# Minimum dilution to prevent recondensation in a line

A carrier gas leaves a precursor source saturated and then passes a colder section of line. Dilution gas added in between lowers the precursor's partial pressure. The problems below derive how much dilution keeps the precursor in the gas, and the last one applies the result to a trimethylindium source.

## Premises and symbols

- $F_c$ is the carrier flow through the source, $F_d$ the dilution flow and $F_p$ the precursor flow. All are molar flows, or standard volume flows with one common reference state. The operation is steady and $F_c>0$.
- $P_b$ is the total pressure in the source headspace and $P_c$ the total pressure at the cold spot.
- $p_b$ and $p_c$ are the saturation pressures of the precursor at the source temperature $T_b$ and at the cold-spot temperature $T_c$. They depend on temperature alone, and $p_b<P_b$.
- The gas is ideal. The precursor vapour neither associates nor decomposes, so the number of precursor molecules is conserved while they stay in the gas.
- Carrier and dilution gas do not condense, dissolve or react.
- The dilution gas enters between source and cold spot and is fully mixed in before the cold spot.
- Condensation means deposition as liquid or solid. It is avoided when the local partial pressure does not exceed the local saturation pressure.

## Problem 1: What does the source deliver?

The gas leaves the headspace saturated. Find $F_p$ in terms of $F_c$, $P_b$ and $p_b$.

**Solution.** In an ideal gas the mole fraction equals the ratio of partial to total pressure. The gas leaving the source contains carrier and precursor, so

$$\frac{F_p}{F_c+F_p}=\frac{p_b}{P_b}.$$

Multiplying out gives $F_pP_b=F_cp_b+F_pp_b$, and hence

$$F_p=bF_c,\qquad b=\frac{p_b}{P_b-p_b}.$$

The denominator is the partial pressure of the carrier, not the total pressure. The number $b$ counts the precursor molecules picked up per carrier molecule.

## Problem 2: What partial pressure reaches the cold spot?

A dilution flow $F_d$ joins the stream. Find the precursor partial pressure $p$ at total pressure $P_c$, assuming that nothing has condensed yet.

**Solution.** Dilution leaves $F_p$ unchanged and raises the total flow to $F_c+F_d+F_p$. With $F_p=bF_c$,

$$p=P_c\,\frac{F_p}{F_c+F_d+F_p}=P_c\,\frac{b}{1+F_d/F_c+b}.$$

The partial pressure falls as $F_d$ rises, because $F_d$ stands in the denominator alone. It is proportional to $P_c$ at fixed flows. A pressure reduction between source and cold spot therefore lowers $p$ in the same proportion.

Gas that joins after the cold spot does not count: the stream at the cold spot then has $F_d=0$ in this formula.

## Problem 3: How much dilution is enough?

Find the condition on $F_d/F_c$ that avoids condensation.

**Solution.** The requirement is $p\le p_c$. Inserting the result of Problem 2 and multiplying by the positive denominator gives

$$P_cb\le p_c\left(1+\frac{F_d}{F_c}\right)+p_cb.$$

Moving the last term to the left and dividing by $p_c$ yields

$$\boxed{\,1+\frac{F_d}{F_c}\ \ge\ D,\qquad D=\frac{p_b}{P_b-p_b}\,\frac{P_c-p_c}{p_c}\,}$$

Since $F_d$ cannot be negative, the minimum dilution flow is

$$F_{d,\min}=F_c\,\max(0,\,D-1).$$

The first factor of $D$ is the precursor-to-carrier ratio that the source supplies. The second is the inverse of the ratio that saturated gas has at the cold spot. If $P_c\le p_c$, then $D\le0$ and no dilution is required.

## Problem 4: What do the pressures do?

(a) Simplify the result for equal pressures, $P_b=P_c=P$, with $p_c<p_b$.
(b) Find the highest line pressure at which no dilution is needed.
(c) A line has several spots at different temperatures and pressures, all after the dilution inlet. Which one sets the dilution?

**Solution.** (a) Subtracting 1 from $D$ and using a common denominator,

$$D-1=\frac{p_b(P-p_c)-p_c(P-p_b)}{p_c(P-p_b)}=\frac{P}{P-p_b}\left(\frac{p_b}{p_c}-1\right).$$

For $P\to\infty$ at fixed saturation pressures, $D$ tends to $p_b/p_c$. At finite $P$ the required $F_d/F_c$ is larger than $p_b/p_c-1$ by the factor $P/(P-p_b)$.

(b) No dilution is needed when $D\le1$, that is, when $P_c-p_c\le p_c(P_b-p_b)/p_b$. Adding $p_c$ to both sides gives

$$P_c\le P_{\rm free}=P_b\,\frac{p_c}{p_b}.$$

At this pressure the undiluted source gas, with mole fraction $p_b/P_b$, is just saturated at the cold spot.

(c) Write $D=b\,(P_c/p_c-1)$. All spots share the same $b$, so the spot with the largest ratio $P_c/p_c$ sets the dilution. At uniform pressure this is the spot with the lowest saturation pressure. With unequal pressures both quantities in the ratio have to be compared.

## Problem 5: How does the saturation pressure follow from temperature?

The molar enthalpy of vaporisation or sublimation $\Delta H>0$ is constant between $T_c$ and $T_b$, and the condensed phase is the same throughout. Its molar volume is neglected against that of the vapour. Express $p_c$ through $p_b$.

**Solution.** Under these premises the Clausius–Clapeyron equation reads

$$\frac{d\ln p_{\rm sat}}{dT}=\frac{\Delta H}{RT^2},$$

where $R$ is the gas constant and $T$ the absolute temperature. Integration from $T_b$ to $T_c$ gives

$$p_c=p_b\exp\!\left[-\frac{\Delta H}{R}\left(\frac1{T_c}-\frac1{T_b}\right)\right].$$

For $T_c<T_b$ the bracket is negative and $p_c<p_b$. With equal pressures, part (a) of Problem 4 then gives $D>1$: every line colder than its source needs dilution.

## Problem 6: How cold may a diluted line become?

The flows are fixed. Find the temperature $T_{\rm dew}$ at which the diluted gas becomes saturated at pressure $P_c$.

**Solution.** Problem 2 gives the partial pressure $p$ of the diluted gas. At $T_{\rm dew}$ it equals the saturation pressure. Putting $p$ and $T_{\rm dew}$ in place of $p_c$ and $T_c$ in Problem 5 and taking the logarithm,

$$\frac1{T_{\rm dew}}=\frac1{T_b}+\frac{R}{\Delta H}\ln\frac{p_b}{p}.$$

The premises of Problem 5 must hold down to $T_{\rm dew}$. Condensation is avoided wherever the line at this pressure is at $T_{\rm dew}$ or above. More dilution lowers $p$, raises the logarithm and so lowers $T_{\rm dew}$.

## Problem 7: What is lost if the dilution is too small?

Let $1+F_d/F_c<D$. The cold section is long enough for the gas to leave it saturated at $T_c$ and $P_c$. Find the fraction $\varphi$ of the precursor that stays behind as deposit.

**Solution.** The non-condensing gases pass through unchanged. The argument of Problem 1, applied to saturated gas at the cold spot, gives the precursor flow that leaves:

$$F_{\rm out}=(F_c+F_d)\,\frac{p_c}{P_c-p_c}.$$

Dividing by $F_p=bF_c$ and using the definition of $D$,

$$\varphi=1-\frac{F_{\rm out}}{F_p}=1-\frac{1+F_d/F_c}{D}.$$

The fraction goes to zero when the dilution reaches its minimum, in agreement with Problem 3. The expression for $F_{\rm out}$ contains $p_c$ but not $p_b$. While the deposit forms, the cold spot therefore sets the delivered flow, and a change of source temperature at fixed gas flows and line conditions changes the deposition rate instead.

## Problem 8: Trimethylindium source at 30 °C, line at 20 °C

The source is described by a model with two assumed parameters: a saturation pressure of 400 Pa at 30 °C and a constant sublimation enthalpy of 60 kJ/mol. The vapour is taken as non-associating. The numbers below are results of this model.

Headspace and line are both at 100 kPa, and the carrier flow is 200 sccm (standard cubic centimetres per minute).

(a) Find the minimum dilution flow.
(b) Find the deposited fraction without dilution.
(c) Find the line pressure below which a line at 20 °C needs no dilution.
(d) Behind a pressure-reducing valve, a second spot is at 10 °C and 30 kPa. Does it change the answer to (a)?
(e) The dilution flow is set to 400 sccm. How cold may the line at 100 kPa become?

**Solution.** (a) With 0 °C equal to 273.15 K, the absolute temperatures are $T_b=$ 303.15 K and $T_c=$ 293.15 K. Problem 5 gives $p_c=$ 177.6 Pa. The two factors of the dilution condition are

| Quantity | Value |
|---|---|
| $p_b/(P_b-p_b)$ | 0.004016 |
| $(P_c-p_c)/p_c$ | 562.1 |
| $D$ | 2.257 |

Hence $F_d/F_c$ must be at least $D-1=$ 1.257. For the given carrier flow the threshold is $F_{d,\min}=$ 251.5 sccm.

(b) With $F_d=0$, Problem 7 gives $\varphi=1-1/D$. In a line long enough to reach saturation, 55.7 % of the precursor stays behind.

(c) Problem 4 gives $P_{\rm free}=$ 44.4 kPa. The headspace stays at 100 kPa in this calculation, so the pressure has to drop between the source and the cold spot.

(d) The saturation pressure at the second spot is 74.4 Pa, with the same enthalpy assumed down to this temperature. The condition there reads $1+F_d/F_c\ge$ 1.61. This is weaker than the condition in (a), so the warmer spot at the higher pressure sets the dilution and the answer stays the same.

(e) The chosen flow exceeds the minimum. The partial pressure in the diluted gas is 133.7 Pa, and Problem 6 gives a dew temperature of 16.7 °C. The line at 20 °C therefore lies 3.3 K above the onset of condensation.

How much dilution does a colder spot need, and how far does a lower line pressure help? The plot shows $D$ against the cold-spot temperature for $P_c=$ 100 kPa and 30 kPa, with the source held at 30 °C and 100 kPa. At the higher pressure the curve rises on cooling and crosses the dilution set in (e) at 16.7 °C, while at the lower pressure it stays below that dilution over the whole range and needs none at all where it lies below 1.

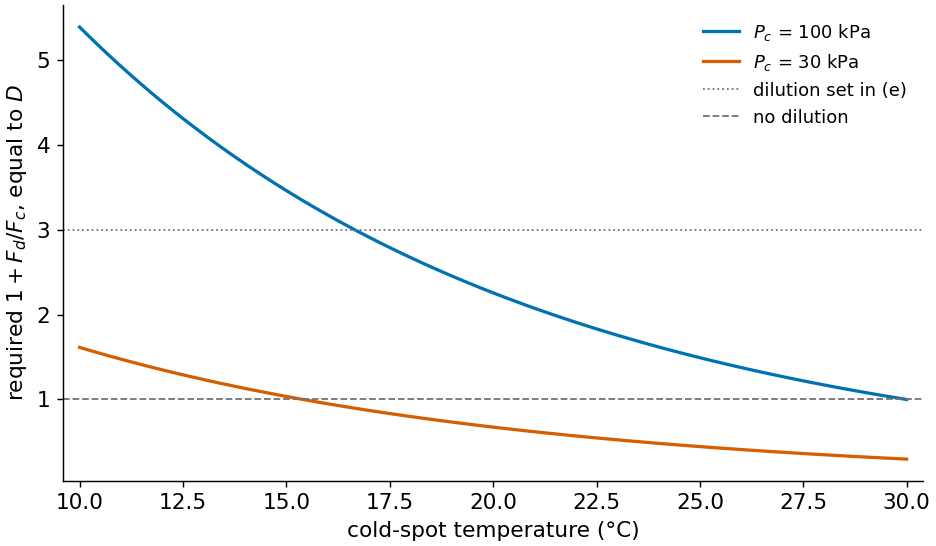

